\section{Field-induced transition, double loops and the electric critical point}

\subsection{Premises and conventions}

A proper ferroelectric is described by its polarisation $P$ along one fixed axis. The sample is uniform and free of stress, and $E$ is the macroscopic electric field along the same axis. The free energy per volume, as a function of $P$ at given temperature $T$ and field $E$, is
\begin{equation}
g(P;T,E)=g_0(T)+\frac a2P^2+\frac b4P^4+\frac c6P^6-EP,\qquad a=a_0(T-T_0).
\label{eq:g}
\end{equation}
The coefficients satisfy $a_0>0$, $b<0$ and $c>0$, and they do not depend on $T$. Equilibrium is the global minimum of $g$ over $P$. A local minimum that is not global is metastable.

The stationary points of $g$ obey $E=h(P)$ with
\begin{equation}
h(P)=aP-|b|P^3+cP^5,\qquad h'(P)=a-3|b|P^2+5cP^4 .
\label{eq:h}
\end{equation}
Since $\partial^2g/\partial P^2=h'(P)$, a stationary point with $h'>0$ is a local minimum and one with $h'<0$ is a local maximum. The energy is unchanged when $P$ and $E$ both change sign, so it suffices to find the transition line for $E>0$; its mirror image gives $E<0$.

\subsection{Conditions for two coexisting phases}

Let two different polarisations $P_1<P_2$ both be global minima at the same $T$ and $E$, with common value $g_*$. The polynomial $g-g_*$ then vanishes at $P_1$ and $P_2$ together with its first derivative. Each is therefore a double root. Define
\begin{equation}
m=\frac{P_1+P_2}{2},\qquad q=P_1P_2,\qquad d=\frac{P_2-P_1}{2},\qquad d^2=m^2-q .
\end{equation}
Because $g-g_*$ has degree six and leading coefficient $c/6$, it must have the form
\begin{equation}
g-g_*=\frac c6\,(P^2-2mP+q)^2\,(P^2+rP+s)
\label{eq:fact}
\end{equation}
with two real numbers $r$ and $s$. The squared factor is
\begin{equation}
(P^2-2mP+q)^2=P^4-4mP^3+(4m^2+2q)P^2-4mqP+q^2 .
\end{equation}
Comparison of the coefficients of $P^5,P^4,P^3,P^2,P$ in \eqref{eq:fact} with those in \eqref{eq:g} gives
\begin{align}
r-4m&=0, \label{eq:c5}\\
s-4mr+4m^2+2q&=-\frac{3|b|}{2c}, \label{eq:c4}\\
-4ms+r(4m^2+2q)-4mq&=0, \label{eq:c3}\\
s(4m^2+2q)-4mqr+q^2&=\frac{3a}{c}, \label{eq:c2}\\
-4mqs+rq^2&=-\frac{6E}{c}. \label{eq:c1}
\end{align}
Equation \eqref{eq:c5} gives $r=4m$. If $m=0$, then $r=0$ and \eqref{eq:c1} gives $E=0$. For $E>0$ we therefore have $m\neq0$, and \eqref{eq:c3} gives $s=4m^2+q$. The last factor of \eqref{eq:fact} becomes
\begin{equation}
P^2+rP+s=(P+2m)^2+q .
\label{eq:last}
\end{equation}
Inserting $r$ and $s$ into \eqref{eq:c4}, \eqref{eq:c2} and \eqref{eq:c1} yields
\begin{align}
q&=\frac83m^2-\frac{|b|}{2c}, \label{eq:q}\\
a&=c\left(q^2-\frac43m^2q+\frac{16}{3}m^4\right), \label{eq:a}\\
E&=\frac83\,c\,m^3q . \label{eq:E}
\end{align}

For $E>0$, equation \eqref{eq:E} requires $m$ and $q$ to have the same sign. If both were negative, \eqref{eq:last} would be negative in a neighbourhood of $P=-2m$, and $g$ would fall below $g_*$ there. This contradicts the premise that $g_*$ is the global minimum. Hence $m>0$ and $q>0$. Conversely, when $m>0$, $q>0$ and $d^2>0$, the factor \eqref{eq:last} is positive for every $P$. Then $g\ge g_*$, with equality at $P_1$ and $P_2$ and nowhere else. The three inequalities are thus necessary and sufficient for coexistence at $E>0$.

\subsection{The first-order line in closed form}

Introduce the dimensionless quantities
\begin{equation}
u=\frac{c\,m^2}{|b|},\qquad \tau=\frac{a_0(T-T_0)\,c}{b^2}.
\end{equation}
From \eqref{eq:q},
\begin{equation}
q=\frac{|b|}{c}\left(\frac{8u}{3}-\frac12\right),\qquad
d^2=m^2-q=\frac{|b|}{c}\left(\frac12-\frac{5u}{3}\right).
\label{eq:qd}
\end{equation}
The condition $q>0$ means $u>3/16$, and $d^2>0$ means $u<3/10$. Substituting $q$ into \eqref{eq:a} and \eqref{eq:E} and collecting powers of $u$ gives the line in parametric form:
\begin{equation}
\tau=\frac14-2u+\frac{80}{9}u^2,\qquad
E=\frac{4|b|^{5/2}}{9c^{3/2}}\,u^{3/2}(16u-3),\qquad
\frac3{16}<u<\frac3{10}.
\label{eq:line}
\end{equation}
The derivatives are
\begin{equation}
\frac{d\tau}{du}=\frac{160u}{9}-2,\qquad
\frac{dE}{du}=\frac{|b|^{5/2}}{c^{3/2}}\sqrt u\left(\frac{160u}{9}-2\right).
\label{eq:der}
\end{equation}
Both are positive for $u>9/80$, hence on the whole interval. Temperature and field therefore rise together along the line, and each temperature on it has one transition field $E_t(T)$. Solving the quadratic for the root above $9/80$ gives
\begin{equation}
u=\frac{9}{80}\left[1+\sqrt{1+\frac{80}{9}\left(\tau-\frac14\right)}\,\right].
\label{eq:u}
\end{equation}

At the lower end, $u=3/16$, we have $q=0$ and $E=0$. The factorisation then reads $g-g_*=(c/6)P^2(P^2-4m^2)^2$, so the states $P=0$ and $P=\pm2m$ coexist. This is the zero-field transition at $T_c$:
\begin{equation}
T_c-T_0=\frac{3b^2}{16a_0c},\qquad P_c^2=4m^2=\frac{3|b|}{4c}.
\label{eq:Tc}
\end{equation}
For $T_c<T<T_2$, where $T_2$ is the upper end, raising the field through $E_t(T)$ changes the equilibrium polarisation discontinuously from $P_1=m-d$ to $P_2=m+d$. The direction follows from $\partial g/\partial E=-P$: an increase of $E$ lowers the energy of the state with larger $P$ more strongly.

\subsection{Slope of the line}

Let $g_i(T,E)$ be the value of $g$ at the minimum $P_i$. Because $\partial g/\partial P=0$ there, the change of $P_i$ does not contribute to first order, and
\begin{equation}
dg_i=\left(g_0'(T)+\frac{a_0}{2}P_i^2\right)dT-P_i\,dE .
\end{equation}
Along the line $g_1=g_2$, hence $dg_1=dg_2$ and
\begin{equation}
\frac{a_0}{2}(P_2^2-P_1^2)\,dT=(P_2-P_1)\,dE .
\end{equation}
Division by $P_2-P_1\neq0$ gives the Clausius--Clapeyron slope
\begin{equation}
\boxed{\;\frac{dT}{dE}=\frac{2}{a_0(P_1+P_2)}=\frac1{a_0m}\;}
\label{eq:cc}
\end{equation}
The ratio of the derivatives in \eqref{eq:der} gives the same result, since $dT=(b^2/a_0c)\,d\tau$ and $m=\sqrt{u|b|/c}$. The slope falls from $2/(a_0P_c)$ at zero field to $1/(a_0P_{cr})$ at the upper end, where $P_{cr}$ is the common value of $P_1$ and $P_2$.

\subsection{The electric critical point}

At $u=3/10$, equation \eqref{eq:qd} gives $d=0$: the two phases become identical. Equation \eqref{eq:line} then yields
\begin{equation}
\boxed{\;
\begin{aligned}
T_2-T_0&=\frac{9b^2}{20a_0c}=\frac{12}{5}(T_c-T_0),\qquad P_{cr}^2=\frac{3|b|}{10c},\\
E_{cr}&=\frac{6b^2}{25c}\sqrt{\frac{3|b|}{10c}} .
\end{aligned}}
\label{eq:cr}
\end{equation}
Completing the square in \eqref{eq:h} confirms that the line ends there:
\begin{equation}
h'(P)=a_0(T-T_2)+5c\,(P^2-P_{cr}^2)^2 .
\label{eq:sq}
\end{equation}
For $T>T_2$ this is positive for every $P$. At $T=T_2$ it vanishes at the isolated points $P=\pm P_{cr}$ and is positive elsewhere. In both cases $h$ increases strictly, so each field has one stationary polarisation, which varies continuously with $E$.

The discontinuity closes as a square root. Put $u=3/10-\delta$ with $\delta\to0^+$. Equation \eqref{eq:qd} gives $d^2=5|b|\delta/(3c)$, while \eqref{eq:der} at $u=3/10$ gives $a_0(T_2-T)=(10b^2/3c)\,\delta$ to first order in $\delta$. Therefore
\begin{equation}
\lim_{T\to T_2^-}\frac{(P_2-P_1)^2}{T_2-T}=\frac{2a_0}{|b|}.
\label{eq:jump}
\end{equation}
On the critical isotherm, $h'$ and $h''$ vanish at $P_{cr}$, and $h'''(P_{cr})=-6|b|+60cP_{cr}^2=12|b|$. The leading term of the expansion is thus
\begin{equation}
E-E_{cr}=2|b|(P-P_{cr})^3+O\!\left((P-P_{cr})^4\right).
\label{eq:iso}
\end{equation}

\subsection{Limits of metastability and double loops}

Hysteresis needs a premise about kinetics. Let the field change slowly, and let the state remain in its local minimum until that minimum disappears; it then moves downhill in $g$ to the next minimum. For $T_0<T<T_2$, the equation $h'(P)=0$ has two positive solutions,
\begin{equation}
P_\pm^2=\frac{3|b|\pm\sqrt{9b^2-20ac}}{10c}.
\label{eq:spin}
\end{equation}
For positive $P$, $h$ rises up to $P_-$, falls between $P_-$ and $P_+$, and rises again beyond $P_+$. The low-polarisation state loses stability at $E_\uparrow=h(P_-)$ in rising field. The high-polarisation state loses stability at $E_\downarrow=h(P_+)$ in falling field. Eliminating $a$ with $a=3|b|P_\pm^2-5cP_\pm^4$ gives
\begin{equation}
E_\uparrow=2P_-^3(|b|-2cP_-^2),\qquad
E_\downarrow=2P_+^3(|b|-2cP_+^2).
\label{eq:Eud}
\end{equation}

The sign of $E_\downarrow$ decides the form of the loops. Write
\begin{equation}
h(P)=P\left[a-\frac{b^2}{4c}+c\left(P^2-\frac{|b|}{2c}\right)^2\right]
\end{equation}
and define
\begin{equation}
T_1-T_0=\frac{b^2}{4a_0c}.
\label{eq:T1}
\end{equation}
Comparison with \eqref{eq:Tc} and \eqref{eq:cr} shows $T_c<T_1<T_2$, because $3/16<1/4<9/20$.

\emph{Case $T_1<T<T_2$.} Here $h(P)>0$ for every $P>0$, so $E_\downarrow>0$, and $P=0$ is the sole stationary state at $E=0$. Let the field oscillate with an amplitude above $E_\uparrow$. Starting from zero, $P$ follows the lower branch to $E_\uparrow$ and jumps to the upper branch. On the way back it follows the upper branch to $E_\downarrow$ and jumps down while the field is still positive. It then returns to $P=0$ at $E=0$. The negative half-cycle is the mirror image. The result is two fully separated loops.

\emph{Case $T_c<T<T_1$.} At $P^2=|b|/(2c)$ the bracket is negative, so $E_\downarrow<0$. A state on the upper branch reaches $E=0$ without losing stability and keeps a nonzero remanent polarisation. The loops are then not fully separated. At $T=T_1$ itself $E_\downarrow=0$.

\emph{Case $T\ge T_2$.} The function $h$ increases strictly, and there is no hysteresis.

Fully double loops therefore occur for $T_1<T<T_2$.

\subsection{Numerical illustration: a model memory oxide}

Consider a capacitor with a uniform model memory oxide of thickness 10 nm at 340 K. The field is taken as the voltage divided by the thickness. The assumed parameters are $T_0=$ 250 K, $a_0=$ 5 × 10⁶ $\mathrm{V\,m\,C^{-1}\,K^{-1}}$, $|b|=$ 2 × 10¹⁰ $\mathrm{V\,m^5\,C^{-3}}$ and $c=$ 3 × 10¹¹ $\mathrm{V\,m^9\,C^{-5}}$. All results below belong to this model.

Equations \eqref{eq:Tc}, \eqref{eq:T1} and \eqref{eq:cr} give $T_c=$ 300.0 K, $T_1=$ 316.7 K and $T_2=$ 370.0 K. The operating temperature lies between $T_1$ and $T_2$, so the loops are fully double. The critical point has $P_{cr}=$ 0.141 $\mathrm{C\,m^{-2}}$ and $E_{cr}=$ 4.53 × 10⁷ $\mathrm{V\,m^{-1}}$, which corresponds to 0.453 V across the layer.

At the operating temperature $\tau=$ 0.3375, and \eqref{eq:u} gives $u=$ 0.2625. The equilibrium transition lies at $E_t=$ 2.47 × 10⁷ $\mathrm{V\,m^{-1}}$, or 0.247 V. There the polarisation changes from 0.0677 to 0.197 $\mathrm{C\,m^{-2}}$. By \eqref{eq:cc}, the local slope of the transition line, expressed per volt across the layer, is 151 $\mathrm{K\,V^{-1}}$.

From \eqref{eq:Eud}, the upward jump occurs at 0.280 V in rising voltage and the downward jump at 0.208 V in falling voltage. Both are positive and enclose the equilibrium transition voltage. The second loop has the same voltages with reversed sign, and the polarisation is zero at zero voltage.

The two jump voltages of the positive loop are compared with the equilibrium transition voltage as the temperature varies between $T_c$ and $T_2$, for the same coefficients and a thickness of 10 nm. The jumps enclose the equilibrium transition, and all three curves draw together towards the critical point at $T_2$. The downward jump crosses zero voltage at $T_1=$ 316.7 K, above which the loops are fully double.

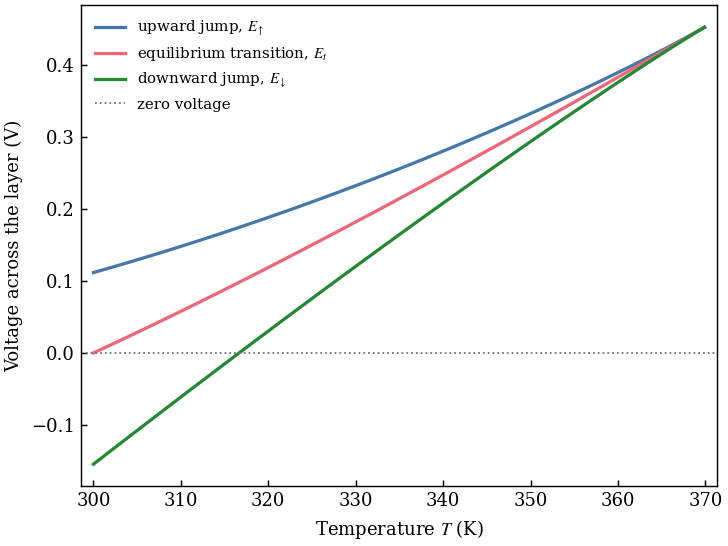

